Follow one molecule in a face-centred cubic crystal, all molecules at rest at neighbour distance $r$, while a cutoff sphere grows around it. Each new shell adds pair attractions ($-C_6/R^6$ at distance $R$) and triple-dipole energies, the joint dispersion energies of three molecules. A triangle counts once both other corners are inside the sphere. The next calculation should settle where the sphere may stop growing.

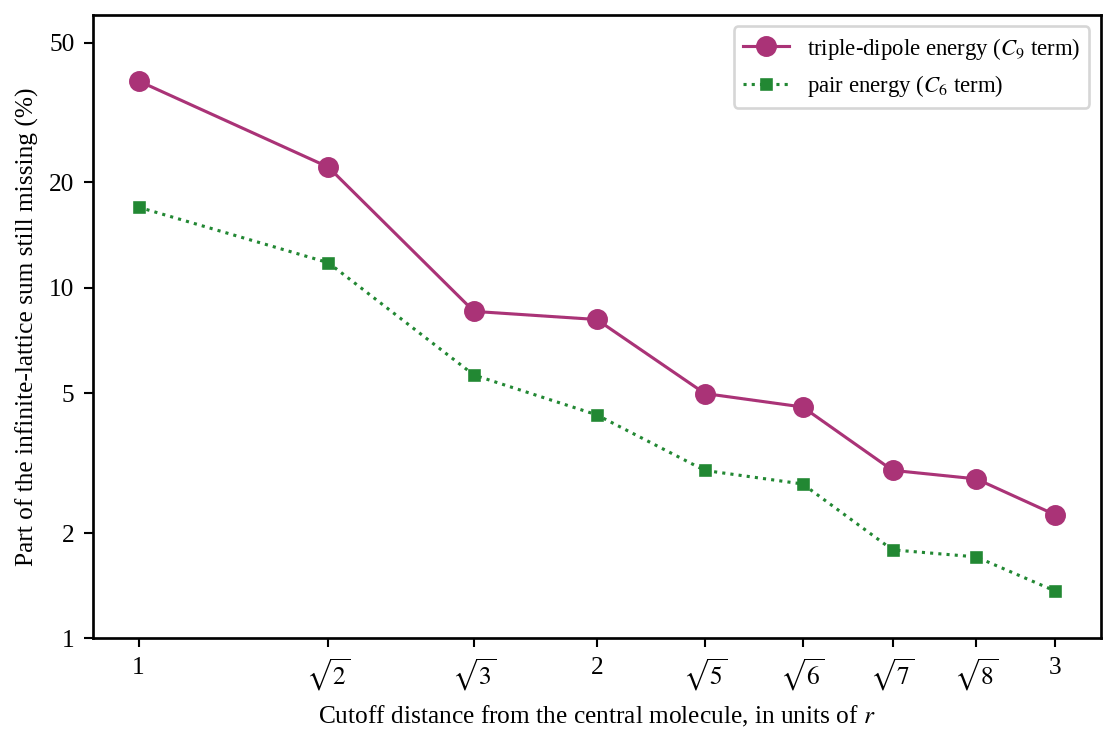

**What the sphere's growth tells us.** Follow the magenta line from $\sqrt3$ to 2. A whole shell enters, yet the sum moves by less than half a percentage point, with about 8% still missing. Triangle energies come with both signs and can nearly cancel within a shell, so a small last step is no safe stopping rule.

The green line offers a better one. From $\sqrt5$ outward, compare the vertical gap between the two lines, point by point. On this logarithmic axis the gap is a ratio; call it $k$ and read it off. Scaling explains why it can settle: enlarging triangles by $\lambda$ cuts each energy by $\lambda^9$, but their number grows as $\lambda^6$. For pairs the powers are 6 and 3. Both tails therefore fall as $R^{-3}$.

**Plan**

1. Extend both sums shell by shell from $3r$ to $4r$. The triple sum will cost about $(4/3)^6\approx5.6$ times as much as at $3r$.
2. Check the prediction: the missing triple part should fall from about 2.3% to $2.3\times(3/4)^3\approx1.0\%$, give or take the unevenness of the shells.
3. For cutoffs from $\sqrt5\,r$ outward, plot the accumulated triple sum $T$ against the missing pair fraction $p$. Smaller cutoffs stay out of the fit, because their gap still varies. If $T=T_\infty(1-kp)$, the points lie on a straight line whose intercept at $p=0$ is the infinite-lattice sum $T_\infty$.

**Decision.** If the intercept from cutoffs between $\sqrt5\,r$ and $3r$ already agrees with the one from $3r$ to $4r$ to within 0.2%, stop enlarging the sphere and extrapolate. If not, continue to $5r$ before trusting $k$.